# Self-heating amplification: three temperatures and one logarithm

A thinned β-Ga₂O₃ diode sits on a copper sink that is ideal: its surface stays at $T_0$ whatever heat it receives, and the joint has no thermal resistance. The conductivity of the diode falls with absolute temperature as

$$k(T)=k_0\left(\frac{T_0}{T}\right)^{n},\qquad k_0=k(T_0).$$

The question is how the steady temperature $T$ at a point follows from $D$, the rise above $T_0$ computed there with the constant conductivity $k_0$ and the same heat input. The claim to be shown is

$$T=T_0\left[1-(n-1)\frac{D}{T_0}\right]^{-1/(n-1)}\quad(n\neq1),\qquad T=T_0\,e^{D/T_0}\quad(n=1).$$

Cover the text below each **Predict** line until you have an answer.

## 1. The model

The diode is a slab of area $A$ with insulated side walls. Heat enters in two planes and flows down to the sink:

- power $P_J$ in the top plane J, the junction;
- power $P_M$ in an inner plane M, which stands for the heat of the drift region.

Both powers are fixed and do not depend on temperature. A bar of length $L_1$ joins J to M, and a bar of length $L_2$ joins M to the sink. The unknowns are the two temperatures $T_J$ and $T_M$; the third, $T_0$, is given. Heat flow counts as positive toward the sink, and all temperatures are absolute.

The numbers are $T_0=$ 300 K, $A=$ 1 mm², $L_1=$ 20 µm, $L_2=$ 40 µm, $P_J=$ 30 W and $P_M=$ 15 W. The conductivity along the heat flow is an assumed $k_0=$ 15 W/(m K), and the exponent is an assumed $n=1$. The temperatures found below are therefore those of the model.

## 2. The heat law of one bar

Take a bar of length $L$ with end temperatures $T_a$ (upper) and $T_b$ (lower). No heat is released inside it, so the same power $P$ crosses each of its cross-sections. With the height $z$ measured upward, Fourier's law reads

$$P=A\,k(T)\,\frac{dT}{dz}.$$

**Predict.** For constant $k_0$ the bar carries $P=g\,(T_a-T_b)$ with $g=k_0A/L$. What replaces the difference $T_a-T_b$ when $n=1$?

Integrate over the length of the bar. The left side gives $PL$, and the right side becomes an integral over temperature:

$$PL=A\int_{T_b}^{T_a}k_0\frac{T_0}{T}\,dT=A\,k_0T_0\ln\frac{T_a}{T_b}.$$

Hence

$$P=g\,T_0\ln\frac{T_a}{T_b}.$$

The difference of temperatures has become $T_0$ times a difference of logarithms. The heat equation has been integrated across the bar, so no discretisation error enters.

## 3. Two balances

Bar 1 carries $P_J$. Bar 2 carries $P_J+P_M$. With $g_1=k_0A/L_1$ and $g_2=k_0A/L_2$,

$$g_1T_0\ln\frac{T_J}{T_M}=P_J,\qquad g_2T_0\ln\frac{T_M}{T_0}=P_J+P_M.$$

The constant-conductivity problem has the balances $g_1(D_J-D_M)=P_J$ and $g_2D_M=P_J+P_M$, so

$$D_M=\frac{P_J+P_M}{g_2},\qquad D_J=D_M+\frac{P_J}{g_1}.$$

**Predict.** The constant-conductivity rises of the two bars add. How do the two bars combine when $n=1$?

Solve from the sink upward:

$$T_M=T_0\,e^{D_M/T_0},\qquad T_J=T_M\,e^{P_J/(g_1T_0)}=T_0\,e^{D_J/T_0}.$$

Each bar multiplies the absolute temperature by a factor. The product of exponentials is the exponential of the sum, and that sum is $D_J/T_0$. Both planes obey the claimed formula, each with its own $D$.

The numbers are:

| Plane | $D$ (K) | $T_0+D$ (K) | $T$ for $n=1$ (K) |
|---|---|---|---|
| M | 120 | 420 | 448 |
| J | 160 | 460 | 511 |

The junction rises by 211 K instead of 160 K.

## 4. Two tempting shortcuts

**Predict.** Someone computes the amplified rise of each bar as if it stood alone on the sink, and adds the two rises. Is the junction temperature too high, too low or right?

Write $\alpha=D_M/T_0$ and $\beta=P_J/(g_1T_0)$. The shortcut gives the rise $T_0[(e^\alpha-1)+(e^\beta-1)]$, whereas the model gives $T_0(e^{\alpha+\beta}-1)$. The model's rise exceeds the shortcut's by

$$T_0(e^\alpha-1)(e^\beta-1)>0.$$

The shortcut is too low, here by 21.0 K. It treats the upper bar as if its lower end were at $T_0$, but that end is at $T_M$, where the material conducts less.

**Predict.** Someone else gives the whole lower bar the conductivity of its hot end, $k_0T_0/T_M$. What happens to $T_M$ as $D_M$ approaches $T_0$?

That assumption gives $T_M-T_0=D_M\,T_M/T_0$, so

$$T_M=\frac{T_0}{1-D_M/T_0}.$$

It returns 500 K instead of 448 K, and it diverges at $D_M=T_0$. The integrated heat law has no such divergence for $n=1$: $e^{D/T_0}$ is finite for each finite $D$. The false runaway comes from assigning the lowest conductivity in the bar to its full length.

## 5. Any exponent in the same model

The logarithm came from an integral of $k$. Keep that integral for general $n$ and define

$$\theta(T)=\frac1{k_0}\int_{T_0}^{T}k(T')\,dT'.$$

This is the Kirchhoff transformation. It has the unit of temperature and vanishes at the sink. The bar law becomes $P=g\,[\theta(T_a)-\theta(T_b)]$.

**Predict.** Write the balances of planes J and M for $\theta_J$ and $\theta_M$. Where does $n$ appear?

$$\begin{pmatrix}g_1&-g_1\\-g_1&g_1+g_2\end{pmatrix}\begin{pmatrix}\theta_J\\\theta_M\end{pmatrix}=\begin{pmatrix}P_J\\P_M\end{pmatrix}.$$

The exponent has disappeared. These are the equations of $D_J$ and $D_M$, and the determinant $g_1g_2$ is positive, so the solution is unique:

$$\theta(T_J)=D_J,\qquad\theta(T_M)=D_M.$$

What remains is to invert $\theta(T)=D$. For $n\neq1$,

$$\theta(T)=\frac{T_0}{1-n}\left[\left(\frac{T}{T_0}\right)^{1-n}-1\right]=D
\;\Rightarrow\;
\left(\frac{T}{T_0}\right)^{1-n}=1-(n-1)\frac{D}{T_0}.$$

Raising both sides to the power $1/(1-n)=-1/(n-1)$ gives the claimed formula. As $n\to1$ the bracket raised to the power $-1/(n-1)$ tends to the exponential, because $(1-\epsilon y)^{-1/\epsilon}\to e^{y}$ as $\epsilon\to0$, with $\epsilon=n-1$ and $y=D/T_0$.

Expanding in $D/T_0$ shows where amplification begins:

$$T-T_0=D+\frac{n}{2}\frac{D^2}{T_0}+\dots$$

The first correction is proportional to $n$ and to the square of the heating.

**Predict.** For which $n$ can the model run out of steady states, although the heat input is finite?

Look at the largest value that $\theta$ can approach. For $n>1$,

$$\lim_{T\to\infty}\theta(T)=T_0\int_1^\infty s^{-n}\,ds=\frac{T_0}{n-1}.$$

A power that demands $D\ge T_0/(n-1)$ cannot be carried at any finite temperature, and $T$ diverges as $D$ approaches this value from below. For $n\le1$ the integral grows without bound, and each finite $D$ has a finite $T$.

With the same $k_0$, geometry and powers, the junction has the same $D_J=$ 160 K for each exponent:

| $n$ | $T_J$ (K) | Limit of $D$ (K) |
|---|---|---|
| 0 | 460 | none |
| 1 | 511 | none |
| 3/2 | 558 | 600 |
| 2 | 643 | 300 |

The row $n=2$ has the form $T_0/(1-D/T_0)$, which is the form of the second shortcut. Using the hot-end conductivity for the whole lower bar thus gives plane M the temperature it would have in an $n=2$ material.

The temperature $T$ is plotted against the constant-conductivity rise $D$ for the four exponents of the table, with the sink held at $T_0=$ 300 K; the vertical line marks the junction's $D_J=$ 160 K. The curves leave the sink temperature with the same slope and then fan out, the more steeply the larger $n$ is.

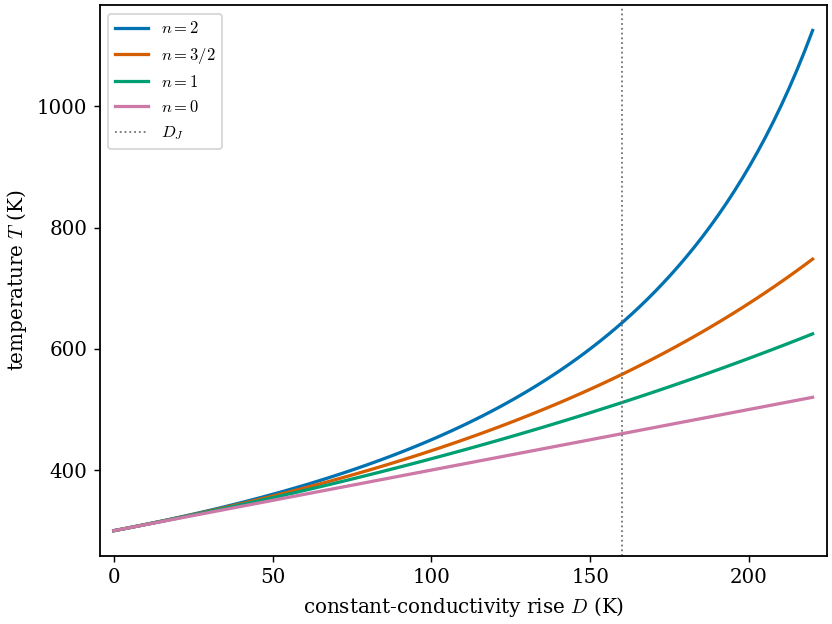

## 6. From two planes to a body of any shape

Now let the diode be a connected body with a heat source density $p(\mathbf r)$. Part of its surface touches the sink at $T_0$. On the rest, the heat flux is prescribed, with zero for an insulated face. Neither $p$ nor the prescribed flux depends on $T$. The steady heat equation is

$$-\nabla\cdot\big(k(T)\nabla T\big)=p.$$

**Predict.** In the two-plane model, $\theta$ made the balances linear. What does it do here?

The chain rule gives $k_0\nabla\theta=k(T)\nabla T$. Therefore

$$-k_0\nabla^2\theta=p,\qquad\theta=0\text{ on the sink},$$

and the prescribed flux on the other faces is a condition on $k_0\,\partial\theta/\partial\nu$, where $\nu$ is the outward normal coordinate. The rise $D(\mathbf r)$ obeys the same equation and the same boundary conditions.

To see that they coincide, set $w=\theta-D$. Then $\nabla^2w=0$ in the body, $w=0$ on the sink and $\partial w/\partial\nu=0$ elsewhere. Multiply by $w$ and integrate by parts:

$$\int|\nabla w|^2\,dV=\oint w\,\frac{\partial w}{\partial\nu}\,dS=0.$$

So $w$ is constant, and its value on the sink makes it zero. Hence $\theta(T(\mathbf r))=D(\mathbf r)$ at each point, and the inversion of Section 5 applies unchanged.

The small model and the general statement match item by item:

| Two-plane model | Body of any shape |
|---|---|
| matrix of $g_1,g_2$ | operator $-k_0\nabla^2$ with its boundary conditions |
| powers $P_J,P_M$ | source density $p$ and prescribed flux |
| determinant $g_1g_2>0$ | $\int\lvert\nabla w\rvert^2dV=0$ forces $w=0$ |
| $\theta(T_J)=D_J$, $\theta(T_M)=D_M$ | $\theta(T(\mathbf r))=D(\mathbf r)$ |

Geometry enters through $D$, and the material's exponent enters through the inversion. For $n>1$, a steady state requires the largest $D$ in the body to stay below $T_0/(n-1)$.

**Predict.** The general statement also covers points between the planes. For $n=1$, what is the temperature halfway up the lower bar?

There $D=D_M/2$, so $T=T_0e^{D_M/(2T_0)}=\sqrt{T_0T_M}$. This is the geometric mean of the end temperatures, 366 K, and it lies below their arithmetic mean, 374 K.

## 7. Two measures of amplification

Return to $n=1$ and set $x=D_J/T_0$. The ratio of the full rises is

$$\frac{T_J-T_0}{D_J}=\frac{e^x-1}{x}=\int_0^1e^{xs}\,ds.$$

The response to a small further increase in heating is

$$\frac{dT_J}{dD_J}=e^x=\frac{T_J}{T_0}.$$

**Predict.** Which of the two is larger?

The first is the average of $e^{xs}$ over $0\le s\le1$, and the second is the value at the upper end. The second is larger for $x>0$. The model gives 1.32 for the full rise and 1.70 for the small increase.

## 8. A power budget

Let the junction be allowed to reach 450 K. Multiply both powers by a common factor $f$, which multiplies $D_J$ by $f$ as well.

**Predict.** Is the permitted $f$ larger or smaller than the constant-conductivity estimate?

Setting $T_0e^{fD_J/T_0}=T_{\max}$ gives

$$f=\frac{T_0}{D_J}\ln\frac{T_{\max}}{T_0},\qquad f_{\text{const}}=\frac{T_{\max}-T_0}{D_J}.$$

Since $\ln y<y-1$ for $y>1$, the permitted $f$ is smaller. The total power is 34.2 W, against 42.2 W from the constant-conductivity estimate. Operating at the latter power would bring the junction to 495 K.

## 9. What thinning gains

Suppose that the lower bar was 80 µm long before thinning and is 40 µm long now, with both powers unchanged.

**Predict.** Constant conductivity says that thinning removes 120 K. Does the $n=1$ model gain more or less?

Let $\Delta D$ be the reduction of $D_J$. The temperature before thinning was $T_J\,e^{\Delta D/T_0}$, so the gain is

$$T_J\left(e^{\Delta D/T_0}-1\right)>T_J\frac{\Delta D}{T_0}>\Delta D.$$

The first inequality is $e^y>1+y$ for $y>0$, and the second uses $T_J>T_0$. The junction cools from 763 K to 511 K, a gain of 252 K.

## 10. Where the ideal sink enters

Give the joint to the copper a thermal resistance that does not depend on temperature, with an assumed temperature drop $b=$ 30 K at the full power.

**Predict.** May $b$ be added to $D_J$ inside the exponential?

The lower end of the slab is now at $T_0+b$. The two bars still multiply the temperature by the same factors, because for $n=1$ the power through a bar fixes the ratio of its end temperatures. Therefore

$$T_J=(T_0+b)\,e^{D_J/T_0}<T_0\,e^{(D_J+b)/T_0},$$

where the inequality follows from $1+b/T_0<e^{b/T_0}$. The left side is 563 K and the right side is 565 K. The joint adds its drop before the slab amplifies it, but the joint itself does not amplify. With $b=0$ the two sides coincide, and the formula for the ideal sink returns.